## Unit tensors in a shell of equivalent electrons

**Conventions.** Angular momenta are in units of $\hbar$, coupled states carry Condon–Shortley phases, and $[a,b]=(2a+1)(2b+1)$. The Wigner–Eckart theorem is used in the form

$$\langle jm|T^k_q|j'm'\rangle=(-1)^{j-m}\begin{pmatrix}j&k&j'\\-m&q&m'\end{pmatrix}(j\|T^k\|j').$$

The one-electron unit tensor $u^k$ acts on orbital variables within a shell $l$ and has $(l\|u^k\|l)=1$. For $n$ electrons $U^k=\sum_i u^k(i)$. Its reduced elements refer to orbital space, at fixed $M_S$.

### Problem 1. One electron coupled to a parent

An electron $l$ is coupled to a parent of orbital momentum $L_p$. Find the reduced element of its $u^k$ between the coupled states $L$ and $L'$.

**Solution.** The coupled states are

$$|(L_pl)LM\rangle=\sum_{m_pm}(-1)^{L_p-l+M}[L]^{1/2}\begin{pmatrix}L_p&l&L\\m_p&m&-M\end{pmatrix}|m_pm\rangle .$$

Since $L_p$ and $l$ are integers, the factors $(-1)^{L_p-l}$ from bra and ket cancel, and

$$\langle LM|u^k_q|L'M'\rangle=[L,L']^{1/2}(-1)^{M+l}\,\Sigma,$$

$$\Sigma=\sum_{m_pmm'}(-1)^{M'-m}\begin{pmatrix}L_p&l&L\\m_p&m&-M\end{pmatrix}\begin{pmatrix}l&k&l\\-m&q&m'\end{pmatrix}\begin{pmatrix}L_p&l&L'\\m_p&m'&-M'\end{pmatrix}.$$

The standard contraction of three 3j symbols into a 3j and a 6j symbol, with the column symmetries of the 3j symbols, gives

$$\Sigma=(-1)^{L_p+k}\begin{pmatrix}L&k&L'\\-M&q&M'\end{pmatrix}\begin{Bmatrix}l&L&L_p\\L'&l&k\end{Bmatrix}.$$

Dividing by the Wigner–Eckart factor $(-1)^{L-M}$ times the 3j symbol leaves

$$(L_pl\,L\|u^k\|L_pl\,L')=(-1)^{L_p+l+L+k}[L,L']^{1/2}\begin{Bmatrix}l&L&L_p\\L'&l&k\end{Bmatrix}.\tag{1}$$

### Problem 2. From one electron to $n$

Extend (1) to antisymmetric states of $l^n$.

**Solution.** Separate the last electron by means of real coefficients of fractional parentage:

$$|l^n\alpha SL\rangle=\sum_p(p|\}\alpha SL)\,|(p,l)SL\rangle,\qquad p=\alpha_pS_pL_p .$$

The parents $p$ are orthonormal antisymmetric states of the first $n-1$ electrons. Both bra and ket are antisymmetric, so every $u^k(i)$ has the same matrix element, and the sum over $i$ equals $n$ times the element of $u^k(n)$. That operator leaves the first $n-1$ electrons untouched, so the parent is the same on both sides. It also leaves the spins untouched, so $S$ and $M_S$ are conserved. Equation (1) then gives

$$\boxed{(\alpha SL\|U^k\|\alpha'SL')=n[L,L']^{1/2}\sum_p(-1)^{L_p+l+L+k}\begin{Bmatrix}l&L&L_p\\L'&l&k\end{Bmatrix}(p|\}\alpha SL)(p|\}\alpha'SL')}\tag{2}$$

*Example.* In $p^2$ the sole parent is one $p$ electron, with coefficient 1. For $L=0$, $L'=2$, $k=2$ the 6j symbol is $1/\sqrt{15}$ and the phase is positive, so $({}^1S\|U^2\|{}^1D)=2\sqrt5/\sqrt{15}=2/\sqrt3$.

### Problem 3. Ranks 0 and 1

Identify $U^0$ and $U^1$, and find what (2) then says about the weights $w_p=(p|\}\alpha SL)^2$. Take $l>0$, and $L>0$ for rank 1.

**Solution.** The unit operator has $(l\|1\|l)=(2l+1)^{1/2}$, and the orbital momentum has $(l\|\mathbf l\|l)=[l(l+1)(2l+1)]^{1/2}$. Division by these values and summation over electrons give

$$U^0=\frac{n}{(2l+1)^{1/2}},\qquad U^1=\frac{\mathbf L}{[l(l+1)(2l+1)]^{1/2}} .$$

For $k=0$ the 6j symbol with $L'=L$ is $(-1)^{l+L+L_p}[l,L]^{-1/2}$. The right side of (2) becomes $n([L]/[l])^{1/2}\sum_pw_p$, while the operator form gives $n([L]/[l])^{1/2}$. Hence $\sum_pw_p=1$.

For $k=1$,

$$\begin{Bmatrix}l&L&L_p\\L&l&1\end{Bmatrix}=(-1)^{l+L+L_p+1}\frac{L(L+1)+l(l+1)-L_p(L_p+1)}{2\{L(L+1)[L]\,l(l+1)[l]\}^{1/2}} .$$

Equating (2) to the reduced element of $\mathbf L/[l(l+1)(2l+1)]^{1/2}$ yields

$$\frac n2\sum_pw_p\,[L(L+1)+l(l+1)-L_p(L_p+1)]=L(L+1).\tag{3}$$

The spins obey a similar rule. By antisymmetry $\langle\mathbf S^2\rangle=n\langle\mathbf s_n\cdot\mathbf S\rangle$, and $\mathbf S-\mathbf s_n$ is the parent spin, so

$$\frac n2\sum_pw_p\,[S(S+1)+\tfrac34-S_p(S_p+1)]=S(S+1).\tag{4}$$

### Problem 4. Parent weights of $p^4\,{}^3P$

The terms of $p^3$ are ${}^4S$, ${}^2P$ and ${}^2D$. Find their weights in $p^4\,{}^3P$.

**Solution.** With $n=4$ and $S=L=l=1$, normalisation, (4) and (3) read

$$\begin{aligned}w_S+w_P+w_D&=1,\\4(-\tfrac12w_S+w_P+w_D)&=2,\\4(2w_S+w_P-w_D)&=2.\end{aligned}$$

The first two equations give $w_S=1/3$. Then $w_P+w_D=2/3$ and $w_P-w_D=-1/6$, so

$$w_S=\tfrac13,\qquad w_P=\tfrac14,\qquad w_D=\tfrac5{12}.$$

A diagonal element of (2) contains squares of the coefficients, so their signs are not needed below.

### Problem 5. The rank-2 element

Evaluate $({}^3P\|U^2\|{}^3P)$ for $p^4$, and confirm it with a single determinant.

**Solution.** The 6j symbols $\begin{Bmatrix}1&1&L_p\\1&1&2\end{Bmatrix}$ are $1/3$, $1/6$ and $1/30$ for $L_p=0,1,2$, and the phase is $(-1)^{L_p}$. Therefore

$$({}^3P\|U^2\|{}^3P)=4\cdot3\left(\tfrac13\cdot\tfrac13-\tfrac14\cdot\tfrac16+\tfrac5{12}\cdot\tfrac1{30}\right)=1.\tag{5}$$

For the confirmation take $M_S=1$, $M_L=1$. Three spin-up electrons fill $m=1,0,-1$, and the spin-down electron has $m=1$. No other determinant of $p^4$ has these quantum numbers, so this one is the ${}^3P$ state. The one-electron values of $u^2_0$ are $1/\sqrt{30}$ for $m=\pm1$ and $-2/\sqrt{30}$ for $m=0$. The spin-up electrons add up to zero, and the spin-down electron leaves $1/\sqrt{30}$. The Wigner–Eckart factor for $L=M_L=1$ is also $1/\sqrt{30}$, so the reduced element is 1, as in (5).

### Problem 6. Quadrupole moment of O I ${}^3P$

Describe neutral oxygen by the single configuration $1s^22s^22p^4$ in LS coupling, with one radial function $R(r)$ for all $2p$ electrons. Define the electronic quadrupole moment $\Theta_J$ as the expectation value, in the state $M_J=J$, of

$$\Theta_0=-e\sum_ir_i^2C^2_0(i),\qquad C^2_0=\tfrac12(3\cos^2\theta-1),\qquad e>0 .$$

Find $\Theta_J$ for the three levels of ${}^3P$.

**Solution.** The $s$ electrons contribute nothing, because the average of $C^2_0$ over a sphere is zero. Within the $p$ shell $C^2=c\,u^2$. The angular integral for $m=1$ is

$$\langle11|C^2_0|11\rangle=\frac34\int_{-1}^{1}(1-x^2)\,\frac{3x^2-1}{2}\,dx=-\frac15,$$

and $\langle11|u^2_0|11\rangle=1/\sqrt{30}$, so $c=-\sqrt{6/5}$. Hence $\Theta_0=e\langle r^2\rangle\sqrt{6/5}\;U^2_0$ in the shell. With (5),

$$\langle\Theta_0\rangle_{M_L=\pm1}=\tfrac15e\langle r^2\rangle,\qquad\langle\Theta_0\rangle_{M_L=0}=-\tfrac25e\langle r^2\rangle .$$

- **$J=2$.** The state $M_J=2$ has $M_L=M_S=1$, so $\Theta_2=\tfrac15e\langle r^2\rangle$.
- **$J=1$.** The state $M_J=1$ contains $(M_L,M_S)=(1,0)$ and $(0,1)$ with probability $1/2$ each. The two parts differ in $M_S$, so there is no cross term, and $\Theta_1=\tfrac12\left(\tfrac15-\tfrac25\right)e\langle r^2\rangle=-\tfrac1{10}e\langle r^2\rangle$.
- **$J=0$.** A rank-2 tensor has no diagonal element in $J=0$, so $\Theta_0$ averages to zero.

For a numerical value, take the model radial function $R\propto r\,e^{-\zeta r/a_0}$, where $a_0$ is the Bohr radius, with an assumed exponent $\zeta$ = 2.0. Then

$$\langle r^2\rangle=\frac{\int_0^\infty r^6e^{-2\zeta r/a_0}dr}{\int_0^\infty r^4e^{-2\zeta r/a_0}dr}=\frac{15a_0^2}{2\zeta^2},$$

which is 1.88 $a_0^2$. The moments of this model are:

| Level | $\Theta_J/(e\langle r^2\rangle)$ | $\Theta_J$ in $e a_0^2$ | $\Theta_J$ in $e$ Å$^2$ |
|---|---|---|---|
| ${}^3P_2$ | $1/5$ | 0.375 | 0.105 |
| ${}^3P_1$ | $-1/10$ | −0.188 | −0.0525 |
| ${}^3P_0$ | $0$ | 0 | 0 |

The ratios in the second column follow from the stated coupling and configuration alone. The last two columns also depend on the assumed $\zeta$ and scale as $\zeta^{-2}$.

The quadrupole moment $\Theta_J$, in units of $ea_0^2$, is plotted against the exponent $\zeta$ for the three levels of ${}^3P$, with the table's value $\zeta$ = 2.0 marked. The moments of ${}^3P_2$ and ${}^3P_1$ shrink in magnitude as $\zeta$ grows but keep their opposite signs, while that of ${}^3P_0$ stays at zero.

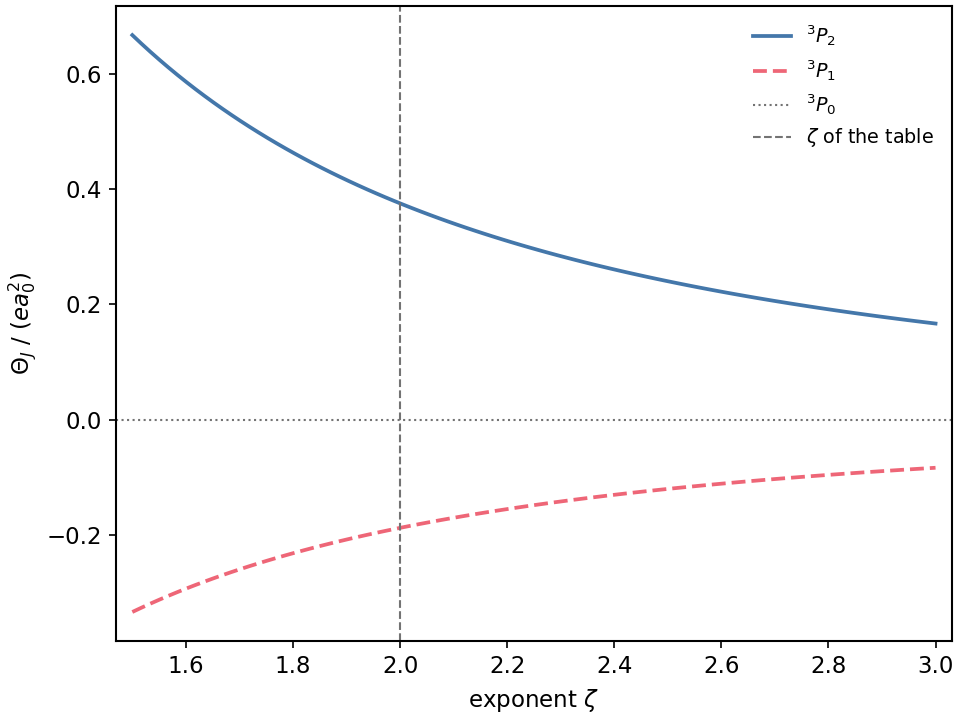

